# The $p^5s$ levels and the exchange of LS labels

## Premises and notation

The configuration $p^5s$ has one hole in a p subshell, one s electron, and otherwise closed subshells. Its partner $sp$ has a single p electron in place of the five. Each configuration is treated to first order, with fixed orthonormal orbitals of a central field and no mixing with other configurations. The Hamiltonian is a spin-free part $H_0$, which includes the Coulomb repulsion, plus the spin–orbit interaction $\sum_i\xi(r_i)\,\mathbf l_i\cdot\mathbf s_i$. Angular momenta are in units of $\hbar$.

The radial functions $P_p$ and $P_s$ are real and normalised by $\int P^2\,dr=1$. They define two energies, both taken positive:

$$\zeta=\int_0^\infty P_p^2\,\xi\,dr,\qquad G_1=\frac{G^1}{3},$$

$$G^1=\frac{e^2}{4\pi\varepsilon_0}\iint P_p(r_1)P_s(r_1)\,\frac{r_<}{r_>^2}\,P_p(r_2)P_s(r_2)\,dr_1\,dr_2 .$$

Here $r_<$ and $r_>$ are the smaller and the larger of $r_1$ and $r_2$. The ratio $x=\zeta/G_1$ runs from LS coupling at $x\to0$ to jj coupling at $x\to\infty$. The **LS label** of a level is the name of the LS state that holds more than half of its weight.

## Problem 1. The electrostatic splitting

*Without spin–orbit interaction, find the separation of the terms $^1P$ and $^3P$ of $p^5s$.*

> **Predict.** The s electron now has five p partners. Is the separation larger than in $sp$?

**Solution.** Let $\Phi$ be the determinant with the p subshell full and the s orbital empty. The twelve states of $p^5s$ are $|a\to b\rangle=c_b^\dagger c_a\Phi$, in which an electron has moved from the p spin-orbital $a$ to the s spin-orbital $b$. The Slater–Condon rules give

$$\langle a\to b|H_0|a'\to b'\rangle=C\,\delta_{aa'}\delta_{bb'}-(bb'|a'a)+(ba|a'b').$$

The symbol $(ij|kl)$ is the Coulomb integral between the densities $\phi_i^*\phi_j$ and $\phi_k^*\phi_l$, each summed over spin. The constant $C$ is common to all twelve states because $\Phi$ is spherical and has no spin. The s density is spherical too, so the second term is another common shift. We choose the zero of energy to remove both.

The last term vanishes unless both excitations conserve spin and start from the same p orbital. In that case the angular part of the density is $Y_{1m}/\sqrt{4\pi}$, or its conjugate. It selects the dipole term of the multipole expansion of $1/r_{12}$, whose coefficient is $4\pi/3$. The integral is therefore $G^1/3=G_1$.

For each p orbital, the two spin-flip excitations have $M_S=\pm1$. They are triplet states with energy zero. The two spin-conserving excitations have the matrix

$$G_1\begin{pmatrix}1&1\\1&1\end{pmatrix},$$

with eigenvalues $0$ and $2G_1$. The first completes the triplet, and the second belongs to the singlet:

$$E(^3P)=0,\qquad E(^1P)=2G_1 .$$

In $sp$ the symmetric and antisymmetric spatial functions have exchange energies $+G_1$ and $-G_1$. The separation is thus $2G_1$ in both configurations, with the singlet on top.

## Problem 2. The spin–orbit energy of a hole

*Express the spin–orbit interaction of $p^5$ as that of a single particle.*

**Solution.** For one p electron,

$$\mathbf l\cdot\mathbf s=\tfrac12\left[j(j+1)-2-\tfrac34\right],$$

which is $\tfrac12$ for the four states with $j=\tfrac32$ and $-1$ for the two states with $j=\tfrac12$. The sum over the full subshell is $4\cdot\tfrac12-2=0$.

> **Predict.** Remove one electron from this full subshell. Which value of $j$ now lies lower?

The determinant that lacks the spin-orbital $(j,m)$ has angular momentum $j$ and projection $-m$. Its spin–orbit energy is that of the full subshell minus that of the missing electron: $-\zeta/2$ for $j=\tfrac32$ and $+\zeta$ for $j=\tfrac12$. The $j=\tfrac32$ level lies lower.

The six states of $p^5$ form one $^2P$ term. Call its orbital momentum $\mathbf l$ and its spin $\mathbf s_1$, and use the same symbols for the p electron of $sp$. The s electron has no orbital momentum and contributes nothing, so

$$H_{\rm so}=\lambda A,\qquad A=\mathbf l\cdot\mathbf s_1,\qquad \lambda=\begin{cases}+\zeta&\text{for }sp,\\-\zeta&\text{for }p^5s.\end{cases}$$

Passing from electron to hole reverses the sign of the spin–orbit parameter and leaves the electrostatic splitting as it was.

## Problem 3. The energy matrix

*Find the energies of the $J=0$ and $J=2$ levels, and the matrix for $J=1$ in the LS basis.*

**Solution.** The Hamiltonian conserves $J$ and its projection. Adding the spin of the s electron to $j=\tfrac32$ gives $J=2,1$, and adding it to $j=\tfrac12$ gives $J=1,0$. The values $J=2$ and $J=0$ occur once each, so these levels are at once pure triplets and states of definite $j$. For $p^5s$,

$$E_2=E(^3P_2)=-\frac{\zeta}{2},\qquad E_0=E(^3P_0)=\zeta .$$

For $J=1$ there are two states, and $A$ is a $2\times2$ matrix with eigenvalues $\tfrac12$ and $-1$.

> **Predict.** Trace and determinant do not depend on the basis. Which single matrix element would let you complete $A$ in the basis $(^3P_1,{}^1P_1)$?

The singlet diagonal element does it. It is zero, because $\mathbf s_1$ has zero expectation value in a spin singlet. The trace $-\tfrac12$ then fixes the triplet diagonal element at $-\tfrac12$. The determinant $-\tfrac12$ fixes the modulus of the off-diagonal element at $1/\sqrt2$.

In each configuration we choose the relative phase of the two basis states so that the off-diagonal element of the Hamiltonian is positive. Adding the result of Problem 1 gives

$$H_{p^5s}=\begin{pmatrix}\zeta/2&\zeta/\sqrt2\\ \zeta/\sqrt2&2G_1\end{pmatrix},\qquad H_{sp}=\begin{pmatrix}-\zeta/2&\zeta/\sqrt2\\ \zeta/\sqrt2&2G_1\end{pmatrix}.$$

The diagonal gap, singlet minus triplet, is

$$\Delta=2G_1-\frac{\zeta}{2}\quad\text{for }p^5s,\qquad \Delta_{sp}=2G_1+\frac{\zeta}{2}\quad\text{for }sp .$$

For the hole, the spin–orbit interaction raises the triplet diagonal element towards the singlet one, and $\Delta$ changes sign at $\zeta=4G_1$.

## Problem 4. The mixing angle

*Diagonalise the $J=1$ matrix of $p^5s$.*

**Solution.** The roots of the characteristic equation are

$$E_\pm=G_1+\frac{\zeta}{4}\pm\frac W2,\qquad W=\sqrt{\Delta^2+2\zeta^2}.$$

Write the lower and upper states as

$$|-\rangle=\cos\theta\,|^3P_1\rangle-\sin\theta\,|^1P_1\rangle,$$

$$|+\rangle=\sin\theta\,|^3P_1\rangle+\cos\theta\,|^1P_1\rangle .$$

The matrix element between them is $(\zeta/\sqrt2)\cos2\theta-(\Delta/2)\sin2\theta$. It vanishes when

$$\boxed{\tan2\theta=\frac{\sqrt2\,\zeta}{2G_1-\zeta/2}}$$

> **Predict.** At $\zeta=4G_1$ the tangent diverges and changes sign. Does $\theta$ jump?

It does not. The tangent fixes $2\theta$ up to a multiple of $\pi$, and the requirement that $|-\rangle$ be the lower state selects the branch. The energy of $|-\rangle$ is

$$G_1+\frac\zeta4-\frac\Delta2\cos2\theta-\frac{\zeta}{\sqrt2}\sin2\theta,$$

and this equals $E_-$ for

$$\cos2\theta=\frac{\Delta}{W},\qquad \sin2\theta=\frac{\sqrt2\,\zeta}{W}.$$

The sine is positive, so we take $0<2\theta<\pi$. As $\Delta$ passes through zero, $\theta$ passes smoothly through $\pi/4$.

## Problem 5. The exchange of labels

*Follow the singlet weight of the lower $J=1$ level from LS to jj coupling, first in $p^5s$ and then in $sp$.*

**Solution.** In $p^5s$ the weight is $w=\sin^2\theta=\tfrac12(1-\Delta/W)$. In terms of $x$,

$$w(x)=\frac12\left[1+\frac{x-4}{\sqrt{9x^2-8x+16}}\right],\qquad \frac{dw}{dx}=\frac{16x}{(9x^2-8x+16)^{3/2}} .$$

The derivative is positive, so the weight rises monotonically, with

$$w(0)=0,\qquad w(4)=\frac12,\qquad \lim_{x\to\infty}w=\frac23 .$$

The upper level has singlet weight $1-w$. **For $\zeta>4G_1$ the LS labels are exchanged:** the lower level, which starts as $^3P_1$, is labelled $^1P_1$, and the upper level is labelled $^3P_1$.

The levels do not cross in this exchange, since

$$W^2=\frac94\left(\zeta-\frac49G_1\right)^2+\frac{32}{9}G_1^2>0 .$$

At fixed $G_1$ they are closest at $x=\tfrac49$. At the point of equal mixing, $x=4$, they are three times as far apart.

> **Predict.** In $sp$ the diagonal gap grows with $\zeta$. Can the lower level still reach a singlet weight of one half?

It cannot. Replacing $\Delta$ by $\Delta_{sp}$ gives

$$w_{sp}(x)=\frac12\left[1-\frac{x+4}{\sqrt{9x^2+8x+16}}\right],\qquad \frac{dw_{sp}}{dx}=\frac{16x}{(9x^2+8x+16)^{3/2}} .$$

This weight rises from $0$ towards $\tfrac13$. The upper level of $sp$ therefore keeps at least $\tfrac23$ singlet character, and its label is $^1P_1$ for every $x$.

The two limits have a common origin. The operator $\tfrac23(A+1)$ equals $1$ for $j=\tfrac32$ and $0$ for $j=\tfrac12$, so it projects onto $j=\tfrac32$. Its expectation value in the singlet is $\tfrac23$. In both configurations, then, the $J=1$ state with $j=\tfrac32$ holds two thirds of the singlet. In the jj limit this state is the upper $J=1$ level for an electron and the lower one for a hole.

The ratio $x=\zeta/G_1$, which alone fixes the singlet weights of the $J=1$ levels, runs in the figure from LS coupling on the left to jj coupling on the right. The weights $w$ and $1-w$ of $p^5s$ cross at $x=4$, where the labels are exchanged, and tend to $\tfrac23$ and $\tfrac13$. Those of $sp$ approach the same two limits without crossing, so each level keeps its label.

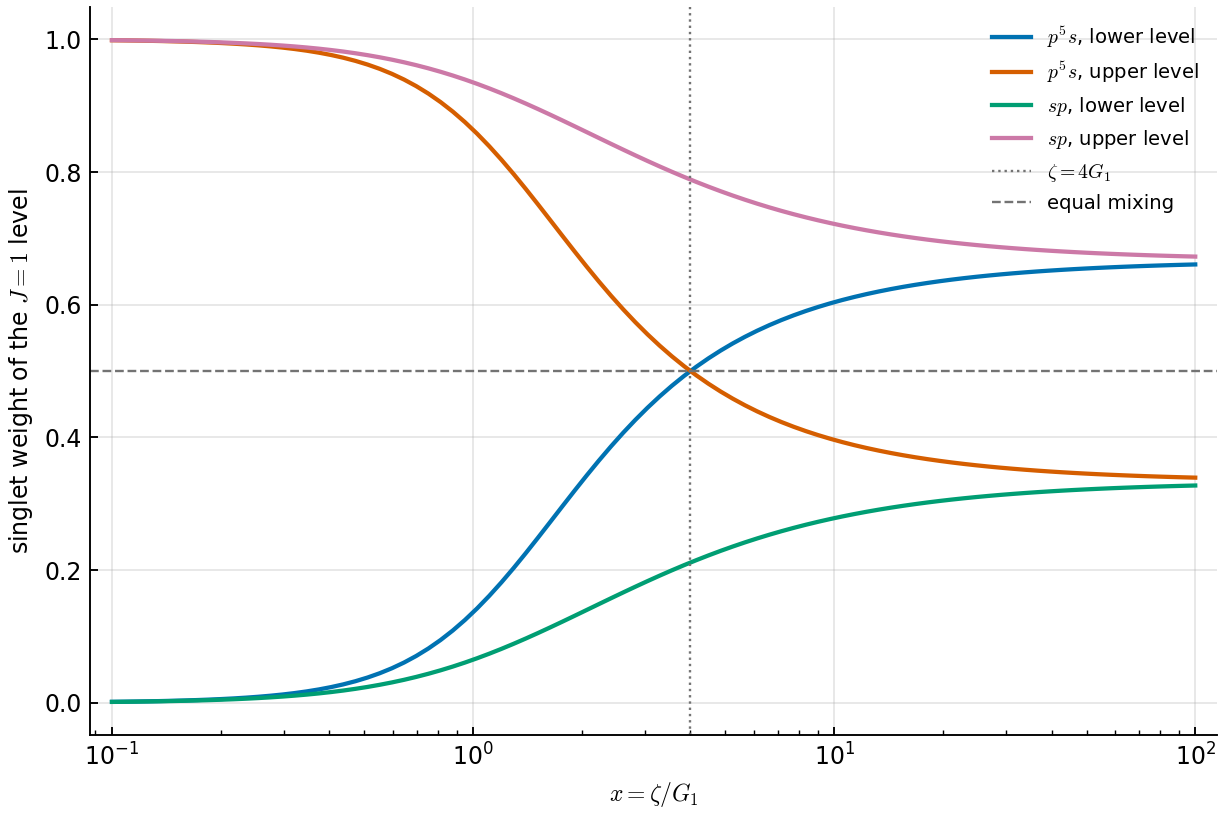

## Problem 6. Reading the exchange from a spectrum

*For $p^5s$, find how the exchange shows in the order of the levels, in their intervals, and in the electric dipole lines to the closed-shell state $\Phi$.*

> **Predict.** Does the order of the $J$ values change at $x=4$?

**Solution.** The polynomial $f(E)=\det(H_{p^5s}-E)$ is negative between its roots $E_-$ and $E_+$ and positive outside them. Substitution gives

$$f(E_2)=2G_1\zeta>0,\qquad f(E_0)=-G_1\zeta<0 .$$

Hence $E_0$ lies between the roots. The energy $E_2$ lies outside them and below $E_0$, so

$$E_2<E_-<E_0<E_+$$

for every $x>0$. The order does not reveal the exchange.

The intervals do. From $E_++E_-=2G_1+\zeta/2$ and the energies of Problem 3,

$$E_0-E_2=\frac32\zeta,\qquad (E_--E_2)+(E_+-E_0)=2G_1 .$$

Their ratio is

$$Q=\frac{E_0-E_2}{(E_--E_2)+(E_+-E_0)}=\frac{3x}{4},$$

so the labels are exchanged when $Q>3$.

The state $\Phi$ is $^1S_0$. The electric dipole operator does not act on spin, so it connects $\Phi$ to the singlet component of each $J=1$ level. The line strengths $S_\pm$, defined as squared dipole matrix elements summed over projections and components, obey

$$\frac{S_-}{S_+}=\tan^2\theta=\frac{w}{1-w}.$$

This ratio passes through $1$ at $x=4$ and tends to $2$. Beyond the exchange, the lower level has the greater line strength.

## Problem 7. A model of Fe$^{16+}$ $2p^53s$

*The ion has nuclear charge 26 and the configuration $1s^22s^22p^53s$. Model all its orbitals as hydrogenic orbitals of the potential energy $V=-Z_ee^2/(4\pi\varepsilon_0r)$, with an assumed common effective charge $Z_e$ = 23. Take $\xi=\hbar^2V'(r)/(2m_e^2c^2r)$. Find the four levels and their labels, and the effective charge at which the labels are exchanged.*

**Solution.** Let $a_0$ be the Bohr radius, $E_h$ the hartree and $\alpha$ the fine-structure constant. With $\rho=Z_er/a_0$, the radial functions normalised in $\rho$ are

$$P_{2p}=\frac{\rho^2e^{-\rho/2}}{2\sqrt6},\qquad P_{3s}=\frac{2\rho}{3\sqrt3}\left(1-\frac{2\rho}{3}+\frac{2\rho^2}{27}\right)e^{-\rho/3}.$$

Here $\xi=\alpha^2Z_e^4E_h/(2\rho^3)$ and $\langle\rho^{-3}\rangle_{2p}=\tfrac1{24}$, so

$$\zeta=\frac{\alpha^2Z_e^4}{48}E_h .$$

The exchange integral scales as an inverse length: $G^1=\kappa Z_eE_h$ with a pure number $\kappa$. The regions $r_1<r_2$ and $r_1>r_2$ contribute equally. Substituting $u=5\rho/6$ and writing $q(u)=1-\tfrac45u+\tfrac{8}{75}u^2$ gives

$$\kappa=\frac1{81}\left(\frac65\right)^7\int_0^\infty u^4q(u)\,e^{-u}\left[\int_u^\infty v\,q(v)\,e^{-v}\,dv\right]du .$$

The bracket equals $e^{-u}(3+3u-36u^2+8u^3)/75$. The remaining integral follows term by term from $\int_0^\infty u^ne^{-2u}du=n!/2^{n+1}$, and the result is $\kappa$ = 0.009422.

> **Predict.** With $\zeta\propto Z_e^4$ and $G_1\propto Z_e$, does a larger charge favour the exchange?

It does. The ratio is

$$x=\frac{\alpha^2Z_e^3}{16\kappa},$$

and it reaches $4$ at $Z_c=4(\kappa/\alpha^2)^{1/3}$, which is 22.46.

The assumed charge lies above this threshold. It gives $\zeta$ = 8.45 eV, $G_1$ = 1.97 eV and $x$ = 4.30. The diagonal gap is negative, $\Delta$ = −0.293 eV, and the mixing angle is $\theta$ = 45.7°. The levels of the model are:

| Level | $J$ | Energy above $E_2$ (eV) | Singlet weight | LS label |
|---|---|---|---|---|
| $E_+$ | 1 | 14.28 | 0.488 | $^3P_1$ |
| $E_0$ | 0 | 12.67 | 0 | $^3P_0$ |
| $E_-$ | 1 | 2.33 | 0.512 | $^1P_1$ |
| $E_2$ | 2 | 0 | 0 | $^3P_2$ |

The intervals give $Q$ = 3.22, which exceeds $3$, and the line strengths have the ratio $S_-/S_+$ = 1.05. An $sp$ configuration with the same $\zeta$ and $G_1$ would keep a singlet weight of 0.782 in its upper level.

To see how the labels depend on the assumed charge, repeat the calculation with a smaller assumed value and with the unscreened nuclear charge:

| $Z_e$ | $x$ | $w$ | $S_-/S_+$ | Label of the lower $J=1$ level |
|---|---|---|---|---|
| 20 | 2.83 | 0.427 | 0.746 | $^3P_1$ |
| 23 | 4.30 | 0.512 | 1.05 | $^1P_1$ |
| 26 | 6.21 | 0.562 | 1.29 | $^1P_1$ |

In this model of Fe$^{16+}$ the labels are exchanged for $Z_e>Z_c$. At $Z_e$ = 23 the lower $J=1$ level, which connects continuously to $^3P_1$ as $\zeta\to0$, is 51.2 percent singlet and carries the label $^1P_1$.